Lecturer: Take a round, flat chamber for GaAs growth, fed at the centre. Gas runs outward through a gap of height h between a lid and a growing face, and r is the distance from the chamber axis. Let c(r) be the concentration of the gallium precursor in moles per volume. We want c(r) for r ≥ r₀, where r₀ is the radius at which the growing face begins.

Student: Before any algebra, what are you assuming?

Lecturer: Six things.
1. The state is steady and symmetric about the axis.
2. The volumetric flow Q, taken at chamber temperature and pressure, is the same at every radius.
3. The gas is well mixed in height, so c depends on r alone.
4. Radial diffusion is left out.
5. The growing face consumes precursor at the rate k·c per area and time, with one constant k for wafers and the plate between them. So k has the unit of a velocity. Arsenic supply does not limit the rate.
6. The lid consumes nothing, and no precursor reacts in the gas.

Student: I object to the second. Growth removes precursor molecules, so Q should change on the way out.

Lecturer: For an ideal gas, Q = ṅRT/p, with ṅ the total molar flow, R the gas constant, T the temperature and p the pressure. I take T and p as uniform and the precursor as so dilute that its loss, and the release of its products, leave ṅ unchanged. Under those premises Q is constant.

Student: Fine. Where does the balance start?

Lecturer: With the ring between r and r + Δr. Precursor enters at the molar rate Q·c(r) and leaves at Q·c(r + Δr). A strip of the face at radius s has area 2πs ds and consumes k·c(s)·2πs ds. In the steady state, inflow minus outflow equals consumption:

Q·c(r) − Q·c(r + Δr) = ∫ from r to r + Δr of 2πk·s·c(s) ds.

Divide by Δr and let Δr go to zero. The left side tends to −Q dc/dr. The right side is the mean of a continuous function over a shrinking interval, so it tends to the value at r:

Q dc/dr = −2πk·r·c.

Student: In a straight channel I would get an exponential in distance. Why should this one be different?

Lecturer: Because of the factor r on the right, which comes from the circumference. Write β = πk/Q, so that dc/dr = −2βr·c. Now differentiate the product c·exp(βr²):

d/dr [c·exp(βr²)] = (dc/dr + 2βr·c)·exp(βr²) = 0.

The product is therefore constant, and equals its value at r₀:

c(r)·exp(βr²) = c(r₀)·exp(βr₀²).

Solving for c(r) gives

c(r) = c(r₀)·exp[−πk(r² − r₀²)/Q].

This is a Gaussian in r. The exponent contains the area π(r² − r₀²) passed by the gas, so equal areas of face remove equal fractions of the precursor that reaches them.

Student: The height h has vanished. A taller gap slows the gas and gives it more time to react. Surely that matters?

Lecturer: Follow the time. The mean velocity is Q/(2πrh), so the travel time from r₀ to r is

t = ∫ from r₀ to r of (2πsh/Q) ds = πh(r² − r₀²)/Q.

A column of gas of unit base area holds h·c and loses k·c per time, so its concentration decays at the rate k/h. The exponent is −(k/h)·t, and h cancels. A taller gap gives more time, and in the same proportion more gas to deplete.

Student: Then here is my real complaint. You want diffusion fast enough to mix the gas in height, yet too slow to matter along r. There is one diffusion coefficient D for both.

Lecturer: So D must lie in a window, and we can derive its two ends. Start with the height. For this check let c depend on z as well, with z = 0 at the growing face and z = h at the lid. Let the flow be radial, with velocity u ≥ 0 outward, and let D be constant. Since the volumetric flow is conserved at each height, r·u does not depend on r, and the local balance without radial diffusion is

u ∂c/∂r = D ∂²c/∂z².

Nothing crosses the lid, so ∂c/∂z = 0 there. Integrating from z to h gives

D ∂c/∂z = −∫ from z to h of u (∂c/∂r) dz′.

If c nowhere rises outward, the right side is never negative and is largest at z = 0. There it equals the consumption k·c(r, 0). Hence 0 ≤ ∂c/∂z ≤ k·c(r, 0)/D, and one more integration over the height gives

0 ≤ c(r, h) − c(r, 0) ≤ (kh/D)·c(r, 0).

Good mixing in height is thus ensured by kh ≪ D.

Student: And the radial end?

Lecturer: Return to a well-mixed gap and keep diffusion. The outward molar flow is then Q·c − 2πrhD dc/dr, and the balance reads

Q dc/dr − 2πhD d/dr(r dc/dr) = −2πk·r·c.

Put our Gaussian into the two terms on the left. From dc/dr = −2βr·c follows

d/dr(r dc/dr) = d/dr(−2βr²c) = −4βr(1 − βr²)·c.

The diffusion term divided by the flow term, apart from its minus sign, is therefore

4πhD(1 − βr²)/Q.

For βr² < 1 this is smaller than 4πhD/Q. The window is

kh ≪ D ≪ Q/(4πh).

Student: So the two demands are compatible if the flow is large enough. But in a planetary chamber each wafer also turns about its own centre. Doesn't that spoil a law written for fixed points?

Lecturer: The gas law stands if the turning does not disturb the flow, which I add as a premise. What changes is the film. Its growth rate is proportional to k·c, with one gallium atom incorporated per precursor molecule consumed. Let the wafer centre sit at distance b from the chamber axis, and follow a point at distance s from the wafer centre. At turning angle θ,

r² = b² + s² + 2bs cos θ.

The growth rate is proportional to exp(−βr²). Averaged over whole turns at constant speed it is proportional to

exp[−β(b² + s²)] · (1/2π) ∫ from 0 to 2π of exp(−2βbs cos θ) dθ = exp[−β(b² + s²)] · I₀(2βbs),

where I₀ is the modified Bessel function of order zero, defined by this integral. Dividing by the value at s = 0 gives the growth rate relative to the wafer centre:

g(s) = exp(−βs²) · I₀(2βbs).

The orbit of the wafer about the chamber axis leaves b unchanged, so it does not alter g.

Student: Now put numbers in, and tell me which of them are invented.

Lecturer: We take a model chamber for GaAs growth with these given conditions: ṅ = 0.015 mol/s, T = 950 K, p = 10000 Pa, h = 1 cm and r₀ = 5 cm. The wafer centre is at b = 15 cm and the wafer radius is 5 cm. Two parameters are assumed: k = 2 cm/s and D = 30 cm²/s. The results belong to this model.

The flow is Q = ṅRT/p = 1.18 × 10⁴ cm³/s, which gives β = πk/Q = 5.30 × 10⁻⁴ cm⁻².

Student: Check the window first.

Lecturer: The lower end is kh = 2 cm²/s and the upper end is Q/(4πh) = 943 cm²/s. The assumed D is more than ten times the first and less than a tenth of the second. The concentration difference across the height is at most 6.7 % of the value at the face. The diffusion term is below 3.2 % of the flow term, since βr² stays below 1 out to the far edge of the wafer.

Student: And the depletion?

Lecturer: With the wafer edge nearest the axis at r = 10 cm and the farthest at r = 20 cm, the law gives:

c/c(r₀) at the near edge: 0.961
c/c(r₀) at the wafer centre: 0.899
c/c(r₀) at the far edge: 0.820

By the far edge, 18.0 % of the precursor that passed r₀ has been consumed.

Student: So the film must be thinner on one side.

Lecturer: On a wafer that does not turn about its own centre, yes: the growth rate at the far edge is 0.853 times that at the near edge, a drop of 14.7 %. With turning, the rim grows at g = 0.9884 times the rate at the wafer centre, a deficit of 1.16 %. In this model, turning reduces the edge-to-edge drop to a centre-to-rim deficit less than a tenth as large.

Averaging the growth rate over whole turns changes the film profile as plotted here, along the line from the chamber axis through the wafer centre, with k = 2 cm/s, Q = 1.18 × 10⁴ cm³/s and b = 15 cm held fixed. Without turning, the growth rate falls all the way from the near edge to the far edge. With turning, it is symmetric about the wafer centre and almost flat, with its lowest value at the rim.

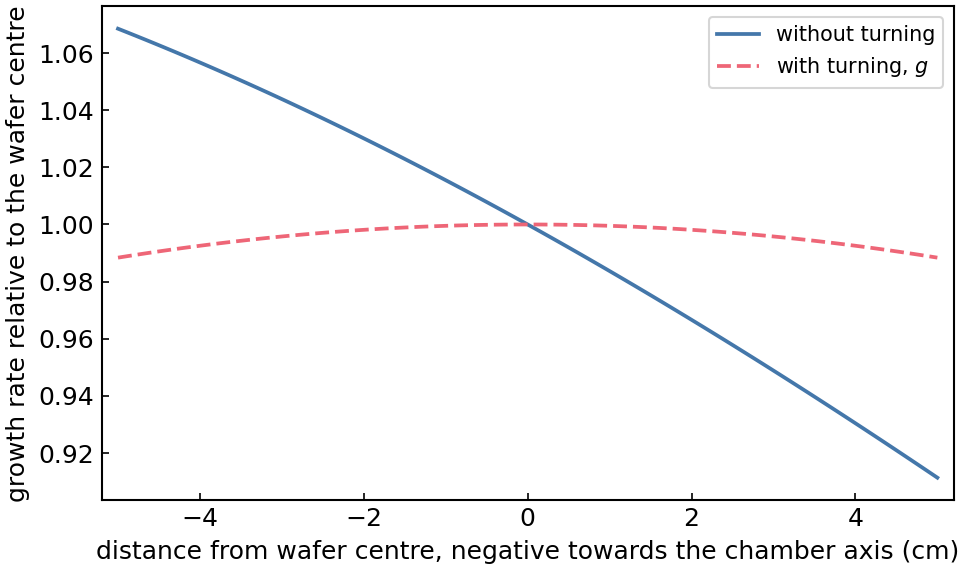

